# Body thickness that closes vertical gate-induced drain leakage

## Problem

Five silicon fins have the same uniformly donor-doped drain extension, covered by identical gates on both sides. Their drawn widths are $w$. Processing removes the same total width $\delta$ from each fin, so the silicon body has thickness $t=w-\delta$. At 300 K the gates deplete the body fully. The potential difference $\phi=\psi_{\rm centre}-\psi_{\rm surface}$ is then read.

The readings below are made for this exercise and rounded to the last digit shown. Each has an independent standard error $\sigma=$ 0.01 V, and the drawn widths are taken as free of error.

| Fin | $w$ (nm) | $\phi$ (V) |
|---|---:|---:|
| 1 | 8 | 0.17 |
| 2 | 10 | 0.27 |
| 3 | 12 | 0.43 |
| 4 | 14 | 0.61 |
| 5 | 16 | 0.81 |

Silicon has the band gap $E_g=$ 1.12 eV (compiled value, Wing 2021) and the static dielectric constant 11.7 (compiled value, Ioffe Institute).

**(a)** Derive the thickness below which tunnelling across the body is energetically closed.  
**(b)** Infer the donor density $N$, the width loss $\delta$ and the largest closed drawn width $W_c$.  
**(c)** Carry the reading errors through to these results.  
**(d)** Decide whether a fin drawn 18 nm wide is closed.  
**(e)** Find the effect of a common gain error in the readings.

## Solution

### (a) Closing condition

Let $q>0$ be the elementary charge, $\varepsilon$ the permittivity of silicon and $x$ the distance from the mid-plane. The potential depends on $x$ alone. All donors are ionised, and mobile charge is left out. Poisson's equation and the symmetry of the gates give

$$\psi''=-\frac{qN}{\varepsilon},\qquad \psi'(0)=0,\qquad \psi(x)=\psi(0)-\frac{qNx^2}{2\varepsilon}.$$

Setting $x=t/2$ gives

$$\phi=\frac{qNt^2}{8\varepsilon}.$$

Electron energies contain $-q\psi$. The conduction edge is therefore lowest at the centre, and the valence edge is highest at the surfaces. With a uniform gap,

$$E_v(\text{surface})-E_c(\text{centre})=q\phi-E_g .$$

Confinement energies and phonon energies are left out of the energy balance. A valence state then has a conduction state of equal energy across the body only if this difference is not negative. Tunnelling is closed for $q\phi<E_g$, that is, for

$$t<t_c=\sqrt{\frac{8\varepsilon E_g}{q^2N}} .$$

Here $E_g$ is an energy.

### (b) Inference from a straight line

Define $\phi_g=E_g/q$ and $y=\sqrt{\phi/\phi_g}$. The result of (a) becomes

$$y=\frac{t}{t_c}=\frac{w-\delta}{t_c}.$$

The line has slope $k=1/t_c$. It meets $y=0$ at $w=\delta$ and $y=1$ at $w=W_c=\delta+t_c$.

Since $dy/d\phi=1/(2\phi_g y)$, the error of $y_i$ is

$$\sigma_i=\frac{s}{2y_i},\qquad s=\frac{\sigma}{\phi_g}.$$

The least-squares weights $1/\sigma_i^2$ are thus proportional to $p_i=y_i^2=\phi_i/\phi_g$. Define

$$S=\sum p_i,\quad \bar w=\frac{\sum p_iw_i}{S},\quad \bar y=\frac{\sum p_iy_i}{S},\quad Q=\sum p_i(w_i-\bar w)^2 .$$

Minimising $\sum p_i[y_i-\bar y-k(w_i-\bar w)]^2$ with respect to $k$ gives

$$k=\frac{\sum p_i(w_i-\bar w)y_i}{Q}.$$

The transformed readings are $y=$ 0.390, 0.491, 0.620, 0.738 and 0.850. They yield $\bar w=$ 13.4 nm, $\bar y=$ 0.701 and $k=$ 0.0586 nm⁻¹. Hence

- $t_c=1/k=$ 17.1 nm;
- $\delta=\bar w-\bar y/k=$ 1.45 nm;
- $W_c=\bar w+(1-\bar y)/k=$ 18.5 nm;
- $N=8\varepsilon\phi_gk^2/q=$ 1.99 × 10¹⁹ cm⁻³.

The fit is checked with

$$\chi^2=\sum\frac{[\phi_i-\phi_gk^2(w_i-\delta)^2]^2}{\sigma^2}.$$

Its value is 1.85, below the 3 degrees of freedom left by five readings and two parameters.

The transformed reading $y=\sqrt{\phi/\phi_g}$ is plotted against the drawn width $w$ for $E_g=$ 1.12 eV, with the fitted line extended beyond the five fins on both sides. The line meets $y=0$ at $\delta=$ 1.45 nm and the closing limit $y=1$ at $W_c=$ 18.5 nm, which lies beyond the widest fin measured.

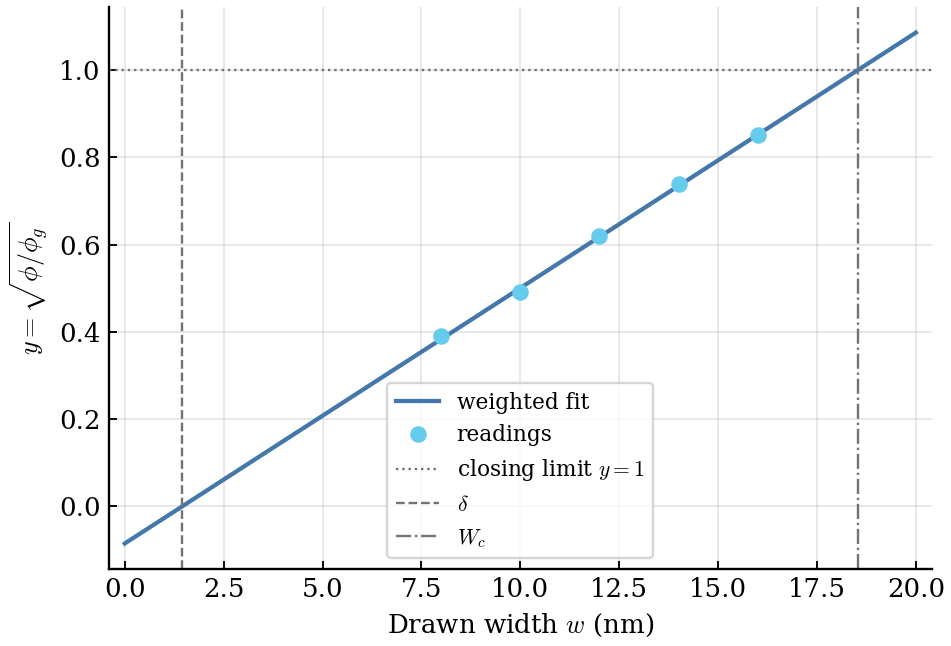

### (c) Errors of the inferred values

The weights contain the readings. For points on a line, however, any positive weights return that same line. To first order about the model line, the weights therefore count as fixed. With variances $s^2/(4p_i)$ for the $y_i$,

$$\operatorname{var}\bar y=\frac{s^2}{4S},\qquad \operatorname{var}k=\frac{s^2}{4Q},\qquad \operatorname{cov}(\bar y,k)=\frac{s^2}{4SQ}\sum p_i(w_i-\bar w)=0 .$$

Let $w_Y=\bar w+(Y-\bar y)/k$ be the width at which the line reaches a fixed level $Y$. Its differential is

$$dw_Y=-\frac{d\bar y+(w_Y-\bar w)\,dk}{k},$$

and therefore

$$\sigma(w_Y)=\frac{s}{2k}\sqrt{\frac1S+\frac{(w_Y-\bar w)^2}{Q}} .$$

The level $Y=0$ gives the error of $\delta$, and $Y=1$ gives that of $W_c$. From $t_c=1/k$ and $N\propto k^2$,

$$\frac{\sigma(t_c)}{t_c}=\frac{\sigma(k)}{k},\qquad \frac{\sigma(N)}{N}=\frac{2\sigma(k)}{k}.$$

| Quantity | Inferred value | Standard error |
|---|---:|---:|
| $N$ (cm⁻³) | 1.99 × 10¹⁹ | 8.4 × 10¹⁷ |
| $\delta$ (nm) | 1.45 | 0.26 |
| $t_c$ (nm) | 17.08 | 0.36 |
| $W_c$ (nm) | 18.53 | 0.12 |

The drawn limit $W_c$ has a smaller error than the silicon limit $t_c$. A lower slope at fixed $\bar y$ raises $t_c$ but lowers $\delta$, so part of the error cancels in their sum.

### (d) Decision

Two standard errors below $W_c$ lies the width 18.29 nm. The drawn width of 18 nm is smaller still. Within the model, this fin is closed to tunnelling across its body with a margin of more than two standard errors.

### (e) Common gain error

Let every reading be too large by the factor $1+g$. All $y_i$ grow by $\sqrt{1+g}$, while the weights grow by a common factor that cancels in $\bar w$. The fitted slope therefore grows by $\sqrt{1+g}$. The inferred $\delta$ is unchanged, $N$ is too large by the factor $1+g$, and $W_c$ is too small by

$$\Delta W=t_c^{\rm true}-\frac{t_c^{\rm true}}{\sqrt{1+g}} .$$

With the fitted $t_c$ as the estimate of $t_c^{\rm true}$ and an assumed gain error of 2 %, this shift is 0.168 nm. It exceeds the standard error of $W_c$ found in (c), which contains independent reading errors alone.

An error in $\varepsilon$ acts differently. At fixed readings and fixed $E_g$, it changes the inferred $N$ in proportion and leaves $\delta$, $t_c$ and $W_c$ unchanged, because the line does not contain $\varepsilon$.

### Check against the source of the data

The readings were made from the assumed values $N=$ 2 × 10¹⁹ cm⁻³ and $\delta=$ 1.5 nm, with scatter added. Both values lie within one standard error of the inferred ones. The source values give $W_c=$ 18.52 nm, which also lies within one standard error of the fitted limit.